## Bipolar heat conduction and the Wiedemann–Franz law

The Wiedemann–Franz law estimates the electronic thermal conductivity as $L_0\sigma T$, where $\sigma$ is the electrical conductivity, $T$ the temperature and $L_0 = (\pi^2/3)(k_B/q)^2$ the Lorenz number of a metal ($k_B$ is Boltzmann's constant, $q$ the elementary charge). It is widely expected that a semiconductor tuned to conduct charge poorly will also carry little electronic heat. In a narrow-gap material with both electrons and holes, the reverse can hold.

The example is a model semiconductor with two parabolic bands at 400 K and a gap of $3.9\,k_BT$. The Fermi level $E_F$ is measured from the conduction-band edge $E_c$. Since $T$ is fixed, the dashed orange curve also shows the shape of $\sigma$.

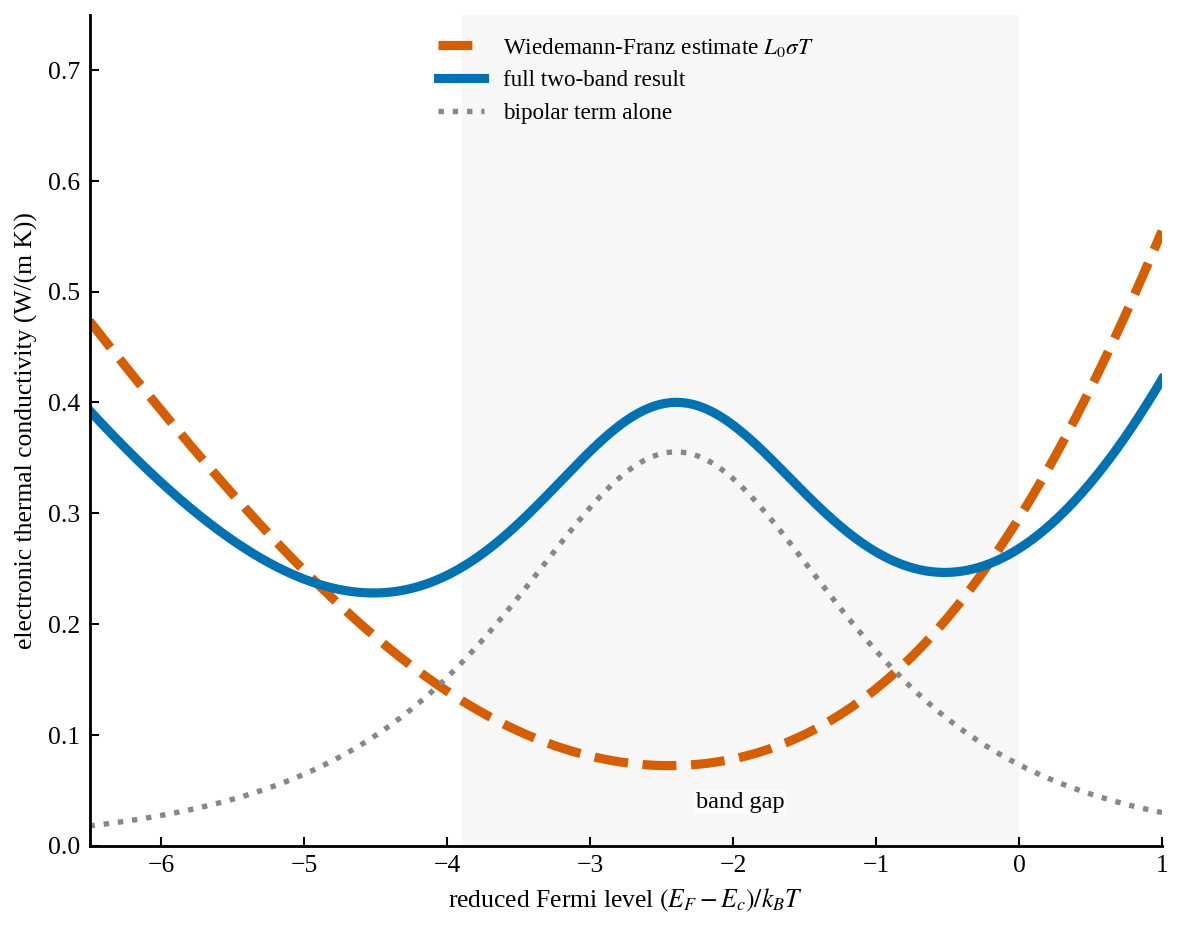

Near the middle of the gap, where the orange curve has its minimum, the solid blue curve has a local maximum. The dotted curve identifies the cause. Electrons and holes diffuse together down the temperature gradient; their charge currents cancel, but their energies add. Each pair takes up energy when it is created on the hot side and releases it on recombining on the cold side.

The size of the effect follows from a short estimate. In this model a non-degenerate carrier transports on average $2\,k_BT$ of kinetic energy, so a pair carries $3.9 + 2 + 2 = 7.9$ in units of $k_BT$. When both bands conduct equally, the bipolar term contributes $7.9^2/4 \approx 15.6$ to the Lorenz number in units of $(k_B/q)^2$. The bands' separate contributions add 2, the non-degenerate value. The total, 17.6, is 5.35 times the metallic $\pi^2/3 \approx 3.29$. The ratio of the blue to the orange curve at mid-gap provides the test, and it lies close to this prediction.

Towards either side of the figure the order reverses, and the blue curve runs below the orange. There the bipolar term is small, and the carriers are not degenerate enough to reach the metallic Lorenz number. The two crossings are therefore not places where the law's assumptions hold: an overestimate of the heat carried within each band happens to cancel the omitted bipolar heat. The height of the dotted curve beneath each crossing gives the size of both errors.

This matters when the lattice thermal conductivity is obtained by subtracting $L_0\sigma T$ from a measured total. Between the crossings, the subtraction leaves electronic heat in the supposed lattice part; outside them, it removes too much. In this model the error changes sign with doping, so a varying "lattice" conductivity could be inferred even if the lattice contribution were constant.

The run behind this took 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
